Two-magnon Raman selection rule on the square lattice: a wrong attempt and its correction

Problem and conventions

A magnetic layer of K₂NiF₄ is represented by a model: a square lattice of N spins S = 1, each with z = 4 nearest neighbours. The boundaries are periodic, N is large, the temperature is zero, and the spins order on an up and a down sublattice (Néel order). The Hamiltonian is

H = J Σ⟨ij⟩ Sᵢ·Sⱼ,   (1)

with each bond counted once, dimensionless spins and an assumed exchange constant J = 10 meV. All numerical results belong to this model. Light travels normal to the layer and is taken to couple through the Fleury–Loudon operator

M = Λ Σ⟨ij⟩ (e₁·d)(e₂·d) Sᵢ·Sⱼ.   (2)

Here d is the unit vector along the bond, Λ is a real constant, and e₁ and e₂ are the linear polarisations of the incoming and outgoing light. The spectrum at energy loss E is

I(E) = Σₙ |⟨n|M|0⟩|² δ(E − Eₙ + E₀),   (3)

where |0⟩ is the ground state and the sum runs over eigenstates with Eₙ > E₀. The polarisation factor f is the intensity divided by its largest value over all polarisations.

Find f, and estimate the energy of the two-magnon peak.

The axes x and y lie along the bonds, and e₁ and e₂ make angles φ₁ and φ₂ with x. The magnetic cell has twice the area of the chemical cell and is rotated by 45°. Coordinates along its edges are

x′ = (x + y)/√2,   y′ = (y − x)/√2.   (4)

Angles measured from x′ are ψ₁ = φ₁ − π/4 and ψ₂ = φ₂ − π/4. A geometry such as (x, y) lists e₁ first and e₂ second.

Let X be the sum of Sᵢ·Sⱼ over all bonds along x, and Y the sum over all bonds along y. Then H = J(X + Y). Define Q = X − Y.

The point group is D4h, centred on a site. Its operations are taken to move the sites and leave the spin directions alone, which is a symmetry of (1) because H contains scalar products of spins. Each operation maps each sublattice onto itself, so the Néel pattern keeps all of them. With C₄ the fourfold rotation, and C₂(x) and C₂(x′) the twofold rotations about a bond and about a diagonal, the labels are fixed by these characters:

irrep    C₄    C₂(x)    C₂(x′)    basis function
A1g      +1     +1       +1       x² + y²
B1g      −1     +1       −1       x² − y²
B2g      −1     −1       +1       2xy

1. The wrong attempt

This attempt contains one faulty line, and its selection rule is wrong.

Line 1. The operator M is a combination of X and Y. The rotations C₄ and C₂(x′) exchange X and Y, while C₂(x) and inversion leave each unchanged. Hence X + Y belongs to A1g and Q to B1g.

Line 2. The A1g part is proportional to H and does not scatter. The two-magnon line therefore has B1g symmetry.

Line 3. The ordered layer has the magnetic cell, so refer the polarisations to its edges: e₁ = (cos ψ₁, sin ψ₁) and e₂ = (cos ψ₂, sin ψ₂).

Line 4. The character table gives a difference of squares for B1g. In these axes the Raman tensor is therefore diag(1, −1), corresponding to x′² − y′².

Line 5. The amplitude is proportional to cos ψ₁ cos ψ₂ − sin ψ₁ sin ψ₂ = cos(ψ₁ + ψ₂). Since ψ₁ + ψ₂ = φ₁ + φ₂ − π/2,

f_wrong = cos²(ψ₁ + ψ₂) = sin²(φ₁ + φ₂).   (5, wrong)

Wrong answer: the line has full strength in (x, y) and (x′, x′), and it is absent in (x, x) and (x′, y′).

2. The symptom

Put the geometry (x, y) directly into (2). A bond along x has e₂·d = 0, and a bond along y has e₁·d = 0. Every term vanishes, so M is the zero operator and nothing can scatter, whatever the ground state. Yet (5) gives f_wrong = 1. The attempt puts its strongest signal where there is no coupling.

The geometry (x′, x′) gives a second contradiction. Every bond has (e₁·d)(e₂·d) = 1/2, so M = ΛH/(2J). By line 2 of the attempt itself this operator does not scatter, but (5) again gives 1.

A symmetry test locates the trouble. Rotating the lattice and both polarisations together must leave M unchanged. The rotation C₂(x′) reverses the sign of Q, so it must reverse the coefficient of Q as well. It sends ψ₁ and ψ₂ to −ψ₁ and −ψ₂, and the coefficient cos(ψ₁ + ψ₂) of line 5 keeps its sign. That coefficient cannot multiply Q.

3. The faulty line

Line 4 is at fault. The label B1g was obtained in line 1 with the axes along the bonds, and its basis function was then read as though the same label referred to the diagonals. From (4),

x² − y² = −2x′y′,   2xy = x′² − y′².   (6)

The function x′² − y′² used in line 4 is thus the B2g function of the table.

In matrix form, with rows listed in order, the rotation (4) is U = (1/√2)[[1, 1], [−1, 1]]. The B1g tensor R = diag(1, −1) of the bond axes becomes

R′ = U R Uᵀ = [[0, −1], [−1, 0]].   (7)

Line 4 should read: in the axes of the magnetic cell the Raman tensor is off-diagonal, corresponding to −2x′y′.

One may instead define the labels afresh with x′ and y′ as the principal axes. This exchanges the two classes of twofold rotations, so the same operator Q is then called B2g, and the table again supplies x′y′. Either convention gives (7) up to an overall sign. The attempt takes its label from one convention and its basis function from the other.

4. The mended derivation

Step 1. Split the operator into irreps.

Summing (2) over the two bond directions gives

M = Λ(cos φ₁ cos φ₂ X + sin φ₁ sin φ₂ Y).

Substituting X = (H/J + Q)/2 and Y = (H/J − Q)/2,

M = (Λ/2)[cos(φ₁ − φ₂) H/J + cos(φ₁ + φ₂) Q].   (8)

The first term is A1g and the second B1g. There is no B2g term, because its coefficient for a bond would contain the product of the x and y components of d, which is zero on every bond.

Step 2. Remove the symmetric part.

The first term of (8) commutes with H. For each excited state, ⟨n|H|0⟩ = E₀⟨n|0⟩ = 0, so this term contributes nothing to (3). Therefore

I(E) = (Λ²/4) f Σₙ |⟨n|Q|0⟩|² δ(E − Eₙ + E₀),

f = cos²(φ₁ + φ₂) = sin²(ψ₁ + ψ₂).   (9)

The last form also follows from (7), which gives the amplitude −sin(ψ₁ + ψ₂). This amplitude changes sign under C₂(x′), and it vanishes in (x, y) and (x′, x′), so it passes all three tests of part 2. Equation (9) rests on the nearest-neighbour forms (1) and (2), with equal constants on all bonds, and holds for any S.

Step 3. Show that Q is not conserved.

For two bonds that share site i, the spin commutation rules give

[Sᵢ·Sⱼ, Sᵢ·Sₗ] = i Sᵢ·(Sⱼ × Sₗ),

where the prefactor i is the imaginary unit. Now [H, Q] = −2J[X, Y], and [X, Y] is a sum of such terms, one for each pair of bonds meeting at a right angle. Different terms act on different triples of sites and cannot cancel. Hence [H, Q] ≠ 0, and the argument of step 2 does not remove Q.

Step 4. Find the free-magnon edge and the weight.

This step uses linear spin-wave theory. Put Sᶻ = S − a†a and S⁺ = √(2S) a on the up sublattice, and Sᶻ = −S + b†b and S⁺ = √(2S) b† on the down sublattice. To second order in the boson operators, a bond gives

Sᵢ·Sⱼ = −S² + S(a†a + b†b + ab + a†b†).

Measure wave vectors k = (kx, ky) in units of the inverse bond length. Define nₖ = aₖ†aₖ + b₋ₖ†b₋ₖ and Pₖ = aₖb₋ₖ + aₖ†b₋ₖ†. Each site has two bonds along x, so

X = −NS² + 2S Σₖ (nₖ + cos kx Pₖ),

and Y is the same with cos ky. The sum covers the N/2 wave vectors of the magnetic zone. It follows that

H = constant + 4JS Σₖ (nₖ + γPₖ),   Q = 4S Σₖ gPₖ,   (10)

with γ = (cos kx + cos ky)/2 and g = (cos kx − cos ky)/2.

For k ≠ 0 put ε = √(1 − γ²) and substitute aₖ = uαₖ − vβ₋ₖ† and b₋ₖ = uβ₋ₖ − vαₖ†, where u² − v² = 1, u² + v² = 1/ε and 2uv = γ/ε. The coefficient of the pair operator αₖ†β₋ₖ† is −γ/ε in nₖ and 1/ε in Pₖ. It therefore cancels in H, in agreement with step 2, and equals 4Sg/ε in Q.

Each magnon has energy 4JSε. A pair costs 8JSε, which is largest on the zone boundary, where γ = 0. The free-magnon edge is

E_edge = 8JS = 2zJS.   (11)

Introduce p = (kx + ky)/2 and q = (ky − kx)/2, which run along x′ and y′. The magnetic zone is the square with |p| ≤ π/2 and |q| ≤ π/2, and

γ = cos p cos q,   g = sin p sin q.

The form factor g is odd in each of p and q. It has the x′y′ symmetry required by (6).

Let W be the energy integral of I(E) per site, and let angle brackets denote the average over the zone. Then

W = (Λ²/4) f × (1/2) × 16S² ⟨g²/ε²⟩ = 2Λ²S² f ⟨g²/ε²⟩.

The integral of sin²q/(1 − cos²p cos²q) over q from 0 to π/2 is (π/2)/(1 + sin p) for 0 < p ≤ π/2. With p also running from 0 to π/2,

⟨g²/ε²⟩ = (2/π) ∫ sin²p/(1 + sin p) dp = 4/π − 1.

The weight in linear spin-wave theory is thus

W = 2(4/π − 1) Λ²S² f.   (12)

Step 5. Estimate the peak by counting broken bonds.

For this estimate, replace |0⟩ in (9) by the Néel state and take energies from the Ising part of H, the sum of J SᵢᶻSⱼᶻ over bonds. When Q acts on the Néel state, its longitudinal terms cancel between the x and y bonds. Its transverse terms change the projections on one bond from (S, −S) to (S − 1, −S + 1), with amplitude S on an x bond and −S on a y bond.

The two changed spins have 2(z − 1) bonds to unchanged neighbours. Each of these rises from −JS² to −JS(S − 1), at a cost JS. The shared bond rises from −JS² to −J(S − 1)², at a cost J(2S − 1). Every such pair has the same energy, so the broken-bond estimate of the peak is

E_peak = 2(z − 1)JS + J(2S − 1) = J(2zS − 1).   (13)

Two changed spins that share no bond cost 2zJS, which equals the edge (11). The operator Q creates them on neighbouring sites, and the shared bond lowers their energy by J.

Step 6. Apply the same split to the simple cubic lattice.

Add the bond sum Z for the third axis. Let t₁, t₂ and t₃ be the products of the components of e₁ and e₂ along the three bond axes. Then

M/Λ = t₁X + t₂Y + t₃Z
= (t₁ + t₂ + t₃)(X + Y + Z)/3 + (t₁ − t₂)(X − Y)/2 + (2t₃ − t₁ − t₂)(2Z − X − Y)/6.

The first term is proportional to the cubic Hamiltonian and does not scatter. The cubic group Oh permutes X, Y and Z as it permutes the squares of the coordinates, so the other two terms form the Eg pair. The count (13) applies with z = 6.

5. The size of the error

For the square layer with S = 1 and the assumed J = 10 meV, equation (13) gives E_peak = 7J = 70 meV, a Raman shift of 565 cm⁻¹. Equation (11) gives E_edge = 8J = 80 meV, or 645 cm⁻¹. Neither energy depends on the polarisation factor, so the slip leaves both unchanged.

The error lies in the intensities. The table uses (12) for W, and the same formula with f_wrong in place of f for W_wrong. In the last row both polarisations are at π/12 to a bond.

geometry          f       f_wrong    W/Λ²     W_wrong/Λ²
(x, x)            1.00    0       0.546    0
(x, y)            0    1.00       0    0.546
(x′, x′)          0    1.00       0    0.546
(x′, y′)          1.00    0       0.546    0
parallel, π/12    0.75    0.25       0.410    0.137

In each of the four principal geometries the error is the whole weight of the allowed line, 0.546 Λ² per site. In the last row the attempt is too low by a factor of 3. For general angles,

f_wrong − f = −cos 2(φ₁ + φ₂).   (14)

Its root mean square over a uniform distribution of φ₁ + φ₂ is 1/√2, or 70.7 % of the full signal.

For parallel polarisations, f = cos²2φ and f_wrong = sin²2φ, where φ is the common angle. Both patterns have four lobes and the mean value 1/2, so neither the number of lobes nor the angular average reveals the slip. The lobes are displaced by π/4, and bond directions inferred from the wrong pattern would be off by 45°.

The wrong pattern peaks on the diagonal, at φ = 45°, exactly where the correct one vanishes, and it is zero along the bonds, where the line has full strength. The two curves are f = cos²2φ and f_wrong = sin²2φ for parallel polarisations, drawn over one period as the common direction turns from the x bond to the y bond.

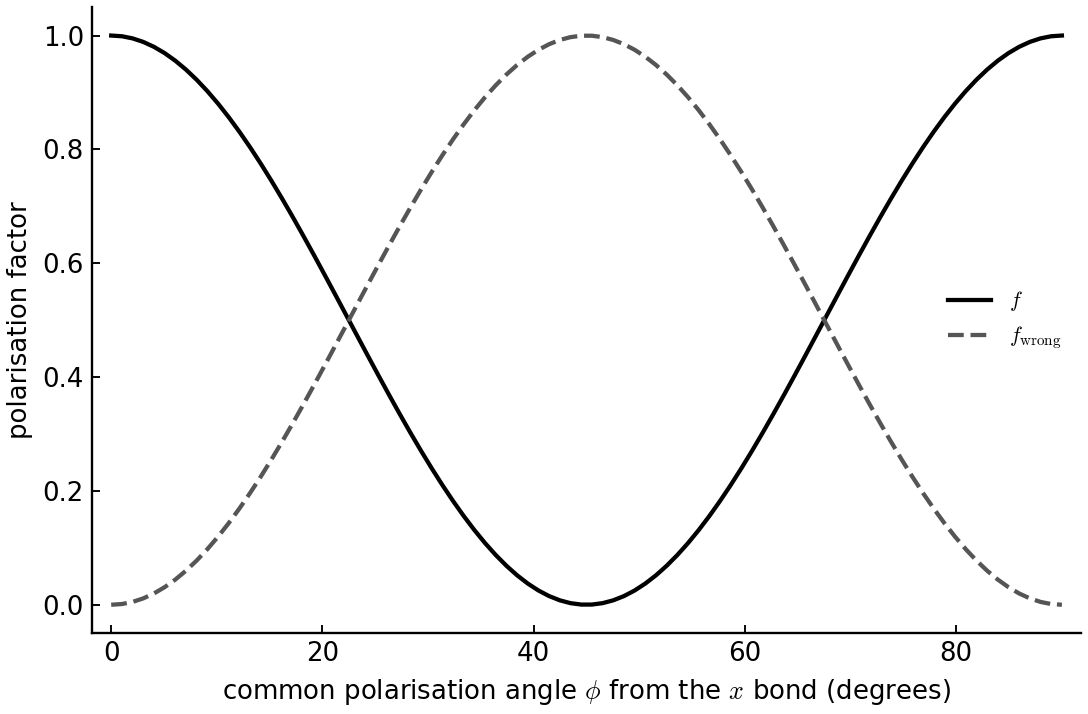

Correct answer: the line has B1g symmetry referred to the bond axes, with f = cos²(φ₁ + φ₂). It has full strength in (x, x) and (x′, y′) and is absent in (x, y) and (x′, x′). The broken-bond estimate of its peak in the model is 70 meV, below the free-magnon edge at 80 meV.